\section{Two derivations of the Kondo power law for a tunnelling interstitial}

\subsection{Model, conventions and result}

A positive muon in an aluminium interconnect line moves between two neighbouring interstitial sites, $L$ and $R$, which are mirror images of each other. The conduction electrons are taken to be in the normal state, without a superconducting gap, and the lattice is taken to remain in its ground state, so that electrons are the only bath. With the muon held at $L$ or $R$ the bath Hamiltonian is $H_L$ or $H_R$. The full Hamiltonian is
\begin{equation}
H=|L\rangle\langle L|\,H_L+|R\rangle\langle R|\,H_R-\frac{\hbar\Delta}{2}\bigl(|L\rangle\langle R|+|R\rangle\langle L|\bigr),
\label{eq:H}
\end{equation}
so $\hbar\Delta$ is the level splitting that the tunnelling term alone would produce. Throughout, $k$ is the Boltzmann constant, $\beta=1/kT$, $\alpha>0$ is the dimensionless ohmic coupling and $\omega_c$ is the bath cutoff.

Two premises lead to a rate. The tunnelling term is kept to second order, and the bath returns to equilibrium at the new site before the next transition. Fermi's golden rule with matrix element $\hbar\Delta/2$ then gives the rate from one site to the other,
\begin{equation}
w=\frac{\Delta^2}{4}\int_{-\infty}^{\infty}C(t)\,dt,\qquad
C(t)=\bigl\langle e^{iH_Lt/\hbar}e^{-iH_Rt/\hbar}\bigr\rangle_L ,
\label{eq:golden}
\end{equation}
where the average is over the thermal state of $H_L$. By symmetry the reverse rate is also $w$. The populations obey $\dot P_L=-wP_L+wP_R$ and $\dot P_R=wP_L-wP_R$, hence $P_L-P_R$ decays at the rate $\gamma=2w$. The result to be derived, in the limit $\pi kT\ll\hbar\omega_c$, is
\begin{equation}
\gamma=\frac{\sqrt{\pi}}{2}\,\frac{\Delta^2}{\omega_c}\,
\frac{\Gamma(\alpha)}{\Gamma(\alpha+\frac12)}
\left(\frac{\pi kT}{\hbar\omega_c}\right)^{2\alpha-1}.
\label{eq:result}
\end{equation}
Half of this is the rate each way. The first derivation replaces the electrons by oscillators and integrates along a displaced contour. The second keeps the electrons, obtains $\alpha$ from their scattering, and integrates along the real time axis.

\subsection{First derivation: displaced oscillators}

\paragraph{One mode.} Let the bath be a set of harmonic modes whose equilibrium positions depend on the site of the muon. For one mode of frequency $\omega$, with $a$ the lowering operator referred to the equilibrium position at $L$,
\begin{equation}
H_L=\hbar\omega\,a^\dagger a,\qquad
H_R=\hbar\omega\,(a^\dagger-\lambda)(a-\lambda),
\end{equation}
where $\lambda$ is real. The unitary operator $D=\exp[\lambda(a^\dagger-a)]$ satisfies $DaD^\dagger=a-\lambda$, so $H_R=DH_LD^\dagger$. Insertion into \eqref{eq:golden} gives $C(t)=\langle D(t)D^\dagger(0)\rangle$ with
\begin{equation}
D(t)=\exp\bigl[\lambda(a^\dagger e^{i\omega t}-ae^{-i\omega t})\bigr].
\end{equation}
The commutator of the two exponents is the number $-2i\lambda^2\sin\omega t$. The product is therefore
\begin{equation}
D(t)D^\dagger(0)=e^{-i\lambda^2\sin\omega t}\,\exp(za^\dagger-z^*a),\qquad z=\lambda(e^{i\omega t}-1).
\end{equation}
The thermal average of $\exp(za^\dagger-z^*a)$ is $\exp[-\frac12|z|^2\coth(\beta\hbar\omega/2)]$, and $|z|^2=2\lambda^2(1-\cos\omega t)$. One mode thus contributes
\begin{equation}
\ln C(t)=-\lambda^2\Bigl[(1-\cos\omega t)\coth\frac{\beta\hbar\omega}{2}+i\sin\omega t\Bigr].
\label{eq:mode}
\end{equation}

\paragraph{Ohmic bath.} Independent modes multiply their correlation functions, so the exponents add. Ohmic coupling with an exponential cutoff is defined by
\begin{equation}
\sum_j\lambda_j^2\,\delta(\omega-\omega_j)=\frac{2\alpha}{\omega}\,e^{-\omega/\omega_c}.
\label{eq:ohmic}
\end{equation}
Write $\coth(\beta\hbar\omega/2)=1+2\sum_{m\ge1}e^{-m\beta\hbar\omega}$. The term 1, taken with the sine, gives
\begin{equation}
\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\omega_c}\bigl(1-e^{-i\omega t}\bigr)=\ln(1+i\omega_ct),
\end{equation}
and the term with index $m$ gives
\begin{equation}
2\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega(m\beta\hbar+1/\omega_c)}(1-\cos\omega t)
=\ln\Bigl[1+\frac{t^2}{(m\beta\hbar+1/\omega_c)^2}\Bigr].
\end{equation}
Let $y=t/\beta\hbar$ and $\kappa=kT/\hbar\omega_c$. The sum over $m$ follows from the product formula
\begin{equation}
\prod_{m=1}^{\infty}\Bigl[1+\frac{y^2}{(m+\kappa)^2}\Bigr]=\frac{\Gamma(1+\kappa)^2}{\Gamma(1+\kappa+iy)\,\Gamma(1+\kappa-iy)} .
\end{equation}
Since $1+i\omega_ct=(\kappa+iy)/\kappa$, the correlation function at finite cutoff is
\begin{equation}
C(t)=\left[\frac{\kappa\,\Gamma(\kappa+iy)\,\Gamma(1+\kappa-iy)}{\Gamma(1+\kappa)^2}\right]^{2\alpha},
\label{eq:Cfull}
\end{equation}
with the branch for which $C(0)=1$.

\paragraph{Displaced contour.} The gamma function has no zeros, and the two in the numerator have their nearest poles at $y=i\kappa$ and $y=-i(1+\kappa)$. Hence $C$ is analytic between the real axis and the line $t=s-i\beta\hbar/2$ with real $s$. It decays exponentially as $|s|\to\infty$, so the path in \eqref{eq:golden} can be moved to that line. There
\begin{equation}
C(s-i\beta\hbar/2)=\left[\frac{\kappa\,\bigl|\Gamma(\frac12+\kappa+is/\beta\hbar)\bigr|^2}{\Gamma(1+\kappa)^2}\right]^{2\alpha},
\label{eq:midline}
\end{equation}
which is real and positive. For $\kappa\to0$ the identity $|\Gamma(\frac12+ix)|^2=\pi/\cosh\pi x$ turns it into
\begin{equation}
C(s-i\beta\hbar/2)\to\left(\frac{\pi kT}{\hbar\omega_c}\right)^{2\alpha}\frac{1}{\cosh^{2\alpha}(\pi kTs/\hbar)} .
\end{equation}
With $x=\pi kTs/\hbar$ the remaining integral is
\begin{equation}
\int_{-\infty}^{\infty}\frac{dx}{\cosh^{2\alpha}x}=\sqrt{\pi}\,\frac{\Gamma(\alpha)}{\Gamma(\alpha+\frac12)} ,
\label{eq:coshint}
\end{equation}
and the one-way rate becomes
\begin{equation}
w=\frac{\Delta^2}{4}\,\frac{\hbar}{\pi kT}\left(\frac{\pi kT}{\hbar\omega_c}\right)^{2\alpha}\sqrt{\pi}\,\frac{\Gamma(\alpha)}{\Gamma(\alpha+\frac12)} .
\end{equation}
Since $\hbar/\pi kT=\omega_c^{-1}(\pi kT/\hbar\omega_c)^{-1}$, doubling $w$ gives \eqref{eq:result}. This route holds for every $\alpha>0$ within its premises.

\subsection{Second derivation: scattered electrons}

\paragraph{Phase gained by passing electrons.} Now let the bath consist of independent electrons scattered by the screened muon. Near the Fermi level the scattering matrices $S_L$ and $S_R$ are taken to be independent of energy. In \eqref{eq:golden} the electrons first evolve for a time $t$ with the muon at $R$ and then backwards with the muon at $L$. An electron that reaches the muon within this interval acquires the matrix $S_L^{-1}S_R$; any other electron returns to its initial state.

Let the eigenvalues of $S_L^{-1}S_R$ be $e^{2i\theta_j}$, where $j$ labels channels and spin and $\theta_j$ is followed continuously from zero as the two sites are moved apart. Let $\psi_j(s)$ be the field of electrons in eigenchannel $j$ that arrive at time $s$, normalised by $\{\psi_j(s),\psi_j^\dagger(s')\}=\delta(s-s')$, and let $\rho_j=\psi_j^\dagger\psi_j$ be the arrival rate. For $t>0$,
\begin{equation}
C(t)=\prod_j\Bigl\langle \mathcal T\exp\Bigl[2i\theta_j\int_0^t\rho_j(s)\,ds\Bigr]\Bigr\rangle ,
\label{eq:count}
\end{equation}
where $\mathcal T$ places later times to the left.

\paragraph{Fluctuations of the arrival rate.} Measure $\hbar\omega$ from the Fermi level. A convergence factor with time $1/\omega_c$ defines the cutoff of the linear spectrum:
\begin{equation}
\langle\psi_j^\dagger(s)\psi_j(0)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{e^{i\omega s+\omega/\omega_c}}{1+e^{\beta\hbar\omega}}
=\frac{1}{2\pi i}\,\frac{\nu}{\sinh[\nu(s-i/\omega_c)]},\qquad \nu=\frac{\pi kT}{\hbar}.
\label{eq:g}
\end{equation}
The hole function $\langle\psi_j(s)\psi_j^\dagger(0)\rangle$, with the corresponding factor $e^{-\omega/\omega_c}$, takes the same value, as the substitution $\omega\to-\omega$ shows. Wick's theorem makes the connected density correlation the product of the two functions,
\begin{equation}
\langle\!\langle\rho_j(s)\rho_j(0)\rangle\!\rangle=-\frac{1}{4\pi^2}\,\frac{\nu^2}{\sinh^2[\nu(s-i/\omega_c)]} .
\label{eq:rhorho}
\end{equation}

For fermions with a linear, unbounded spectrum, the Dzyaloshinskii--Larkin theorem states that connected density averages of third and higher order vanish. The average in \eqref{eq:count} is then Gaussian. Apart from the mean density, which adds a phase linear in $t$, each channel gives
\begin{equation}
\ln C_j(t)=-4\theta_j^2\int_0^t(t-s)\,\langle\!\langle\rho_j(s)\rho_j(0)\rangle\!\rangle\,ds .
\end{equation}
The second derivative of $\ln\sinh[\nu(s-i/\omega_c)]$ is $-\nu^2/\sinh^2[\nu(s-i/\omega_c)]$. Two integrations by parts yield
\begin{equation}
\ln C_j(t)=-\frac{\theta_j^2}{\pi^2}\left[\ln\frac{\sinh[\nu(t-i/\omega_c)]}{\sinh(-i\nu/\omega_c)}-i\nu t\cot\frac{\nu}{\omega_c}\right].
\label{eq:Cj}
\end{equation}

\paragraph{Removal of the level shift.} The last term of \eqref{eq:Cj}, the mean density and any difference of bare site energy combine into a factor $e^{iat}$ with real $a$. Inserting $t-i\beta\hbar$ into the trace that defines $C$, and exchanging the mirror-image sites, gives $C(t-i\beta\hbar)=C(-t)$. In the limit $\nu/\omega_c\to0$ the logarithmic part of \eqref{eq:Cj} satisfies this relation by itself. The factor $e^{iat}$ must then satisfy $e^{iat+a\beta\hbar}=e^{-iat}$ for all $t$, which requires $a=0$. What remains for $t\gg1/\omega_c$ is
\begin{equation}
C(t)=\left[\frac{i\omega_c}{\nu}\sinh\nu t\right]^{-2\alpha},\qquad
2\alpha=\sum_j\left(\frac{\theta_j}{\pi}\right)^2 .
\label{eq:CK}
\end{equation}
The coupling constant is thereby expressed through scattering phases.

\paragraph{Integral along real time.} Let $\alpha<\frac12$. Because $|C|\le1$, times of order $1/\omega_c$ contribute an amount of order $1/\omega_c$ to the integral. This is smaller than the remainder, which scales as $\omega_c^{-2\alpha}$, by a factor that vanishes as $\omega_c\to\infty$. Equation \eqref{eq:CK} may therefore be used down to $t=0$. With $C(-t)=C(t)^*$ and $i^{-2\alpha}=e^{-i\pi\alpha}$,
\begin{equation}
\int_{-\infty}^{\infty}C(t)\,dt=\frac{2\cos\pi\alpha}{\nu}\left(\frac{\nu}{\omega_c}\right)^{2\alpha}\int_0^\infty\frac{dx}{\sinh^{2\alpha}x} .
\end{equation}
The last integral is $\Gamma(\alpha)\Gamma(\frac12-\alpha)/(2\sqrt{\pi})$. The reflection formula $\Gamma(\frac12-\alpha)\Gamma(\frac12+\alpha)=\pi/\cos\pi\alpha$ then gives
\begin{equation}
2\cos\pi\alpha\int_0^\infty\frac{dx}{\sinh^{2\alpha}x}=\sqrt{\pi}\,\frac{\Gamma(\alpha)}{\Gamma(\alpha+\frac12)} .
\label{eq:sinhint}
\end{equation}
Multiplication by $\Delta^2/4$, and doubling for the sum of both directions, reproduces \eqref{eq:result}.

\subsection{Bound on the coupling and sign of the temperature dependence}

The scattering phases limit $\alpha$ when each site scatters $s$ waves alone. Let $\delta$ be the phase shift at the Fermi level and $d$ the distance between the sites. The normalised $s$ waves centred on the two sites overlap by
\begin{equation}
u=\frac{\sin k_Fd}{k_Fd},
\end{equation}
the average of $e^{i\mathbf k\cdot\mathbf d}$ over a spherical Fermi surface of radius $k_F$. For each spin, $S_L=1+(e^{2i\delta}-1)P_L$, where $P_L$ projects on the $s$ wave about $L$, and $S_R$ has the same form with $P_R$. In the plane spanned by the two waves $S_L^{-1}S_R$ has determinant 1, so its eigenvalues are $e^{\pm2i\theta}$. Its trace is
\begin{equation}
2\cos2\theta=2-4(1-u^2)\sin^2\delta,
\qquad\text{hence}\qquad \sin^2\theta=(1-u^2)\sin^2\delta .
\label{eq:theta}
\end{equation}
The phase $\theta$ starts from zero at $d=0$ and is confined to $0\le\theta\le\pi/2$. Two signs and two spin directions give four equal terms in \eqref{eq:CK}, and
\begin{equation}
\alpha=2\left(\frac{\theta}{\pi}\right)^2\le\frac12 .
\label{eq:bound}
\end{equation}
For a singly charged centre screened by $s$ waves of both spins, the Friedel sum rule $2\delta/\pi=1$ sets $\delta=\pi/2$. Then $\theta=\arccos|u|$, and the bound is reached if and only if $u=0$.

The plot below shows $\alpha$ from \eqref{eq:theta} and \eqref{eq:bound} against the site separation $k_Fd$ for three fixed phase shifts $\delta$. The curve for $\delta=\pi/2$ touches $\alpha=\frac12$ at $k_Fd=\pi$ and $2\pi$, where $u=0$, while the curves for the two smaller phase shifts stay below this bound at every separation.

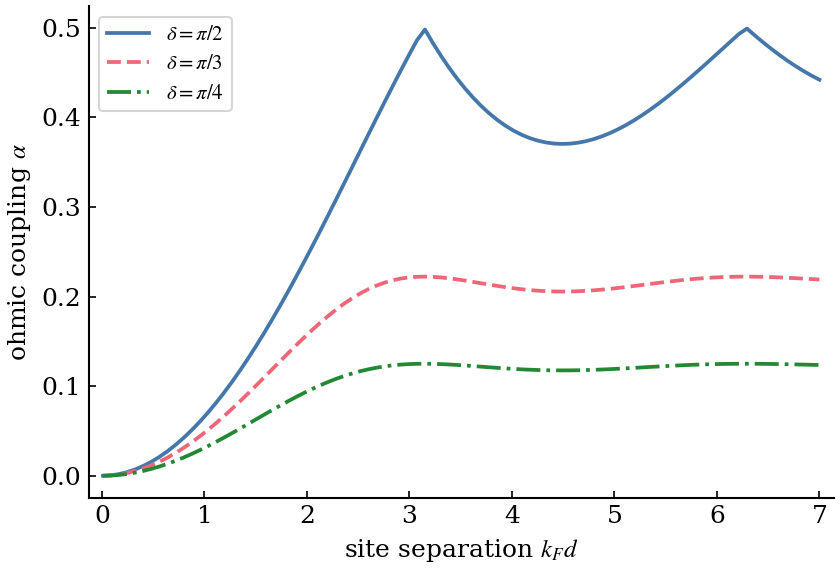

From \eqref{eq:result}, $d\ln\gamma/d\ln T=2\alpha-1$. The relaxation rate rises on cooling for $\alpha<\frac12$. At $\alpha=\frac12$ it has the temperature-independent value $\pi\Delta^2/2\omega_c$, obtained from the first route directly and from the second as a limit.

\subsection{Rates of a model muon}

The parameters of the following model are assumed: $\alpha=$ 0.15, $\hbar\Delta=$ 0.0005 meV and $\hbar\omega_c=$ 1 eV. Equation \eqref{eq:result} then gives these rates:

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $\gamma$ (s$^{-1}$) & $w$ (s$^{-1}$)\\
\hline
0.1 & 2.38 × 10⁶ & 1.19 × 10⁶\\
0.2 & 1.47 × 10⁶ & 7.33 × 10⁵\\
0.4 & 9.02 × 10⁵ & 4.51 × 10⁵\\
0.8 & 5.55 × 10⁵ & 2.78 × 10⁵
\end{tabular}
\end{center}

Cooling from 0.8 K to 0.1 K raises the rate by a factor of 4.29, in accordance with the exponent $2\alpha-1=$ −0.70.

The premises can be checked within the model. At long times $|C|$ falls as $\exp(-2\pi\alpha kT|t|/\hbar)$, which defines a bath memory time $\hbar/(2\pi\alpha kT)$. Its product with $\gamma$ varies as $T^{2\alpha-2}$ and is largest at the lowest temperature, where it equals 1.9 × 10⁻⁴. The population therefore changes little during the memory time at all four temperatures. The cutoff ratio $\pi kT/\hbar\omega_c$ is largest at the highest temperature, where it equals 2.2 × 10⁻⁴.

\subsection{What each route assumes}

\paragraph{Common premises.} Both routes use \eqref{eq:golden}: second order in $\Delta$, a tunnelling amplitude independent of the bath coordinates, and a bath that equilibrates between transitions. Both require equivalent sites, a gapless electron system, a lattice in its ground state and $\pi kT\ll\hbar\omega_c$. A bias between the sites would make the forward and backward rates unequal, and the division of $\gamma$ into two equal parts would no longer follow.

\paragraph{Oscillator route.} This route assumes harmonic modes that the muon displaces without changing their frequencies. Their coupling has the ohmic form \eqref{eq:ohmic}, and $\alpha$ enters as a given parameter. Equation \eqref{eq:midline} retains the finite cutoff, and the limit $\kappa\to0$ is taken afterwards. Nothing in this route restricts $\alpha$ to values below $\frac12$, so it does not by itself decide whether the rate rises or falls on cooling.

\paragraph{Electron route.} This route assumes independent electrons, a linear spectrum and scattering matrices that do not vary with energy. These premises permit the Dzyaloshinskii--Larkin theorem and make the counting average Gaussian. The integral along real time requires $\alpha<\frac12$. The bound \eqref{eq:bound} uses the further premise that each site scatters a single wave, the $s$ wave, for each spin. The formula for $u$ uses a spherical Fermi surface, and the value $\delta=\pi/2$ uses the Friedel sum rule for unit charge.

\paragraph{Meaning of the cutoff.} In the oscillator route $\omega_c$ is the decay frequency of the coupling spectrum. In the electron route it is the inverse of the time in the convergence factor of \eqref{eq:g}. Both definitions give $|C(t)|=(\omega_ct)^{-2\alpha}$ for $1/\omega_c\ll t\ll\hbar/\pi kT$, so the same $\omega_c$ appears in both results. A cutoff of another shape that multiplies this power law by a constant $b$ multiplies $\gamma$ by $b$ and leaves the exponent $2\alpha-1$ unchanged.